# Choosing a growth temperature that keeps atoms near their landing place

A crystal grows beneath a surfactant layer. An arriving atom wanders on top until it swaps places with a surfactant atom and is buried, but it can later return to the top and wander again. **The need:** after 10 s, the root-mean-square sideways distance must be below 25 nm, even if the heater drifts by 20 K either way. Which temperature should be set?

The model uses rough, typical barriers, not those of one material: $E_d=0.5$ eV for a hop, $E_x=0.8$ eV for burial and $E_r=1.6$ eV for a return. Returns occur at rate $k_r$, and $t$ is the time available for them.

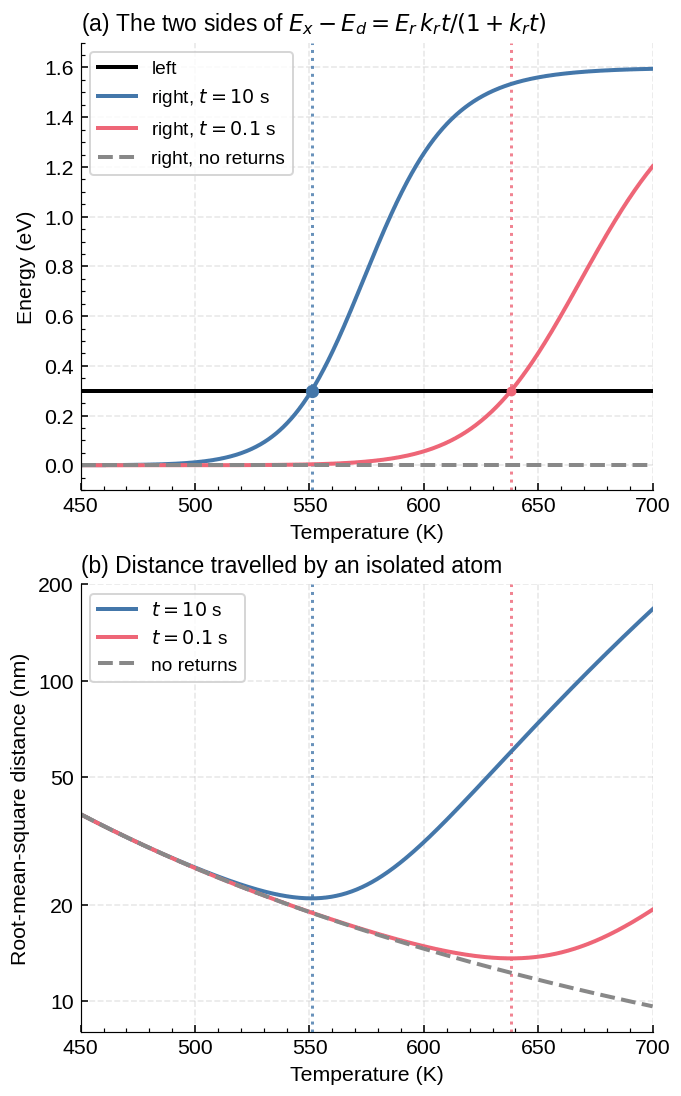

**Find the setting.** In panel (b), follow the blue curve to its lowest point, close to 550 K. Read its height there: that is the shortest 10 s distance at any temperature between 450 and 700 K.

**Why a minimum exists.** Heating speeds up burial more than hopping, so each excursion on top gets shorter. It also makes returns more frequent, which adds excursions. Panel (a) weighs the two effects: the black line is the shortening, the blue curve the lengthening. Where they cross, a small change in temperature has almost no effect on the distance. The grey dashed line never reaches the black one, so without returns the minimum vanishes and the distance keeps falling across the plotted range.

**How many returns does it take?** At the crossing,

$$\frac{k_rt}{1+k_rt}=\frac{0.3}{1.6},\qquad\text{so}\qquad k_rt=\frac{0.3}{1.3}\approx0.23.$$

The trend turns when there has been, on average, less than one return for every four atoms. Returns are still rare, but their number climbs steeply with temperature. The mean-square distance grows by the factor $1+k_rt$, so the blue minimum should lie $\sqrt{1.23}\approx1.11$ times as high as the grey curve directly below it. Check this in panel (b).

**Find the margin.** On the logarithmic axis, 25 nm lies about a quarter of the way from the 20 nm line to the 50 nm line. The blue curve stays below that level from about 510 to 580 K. A setting of 550 K therefore leaves some 40 K on the cold side and 30 K on the hot side, enough for the 20 K drift. The hot side is tighter because, once returns dominate, the mean-square distance rises with a net energy of $1.6-0.3=1.3$ eV, against the 0.3 eV that governs its fall on the cold side.

The curves assume an atom that stays isolated for the full 10 s, which is unlikely in a growing layer. Neighbours that bind it and make returns harder would shorten its journey, leaving more room below the limit.

**Choice: 550 K, with a margin of about −40 K and +30 K.**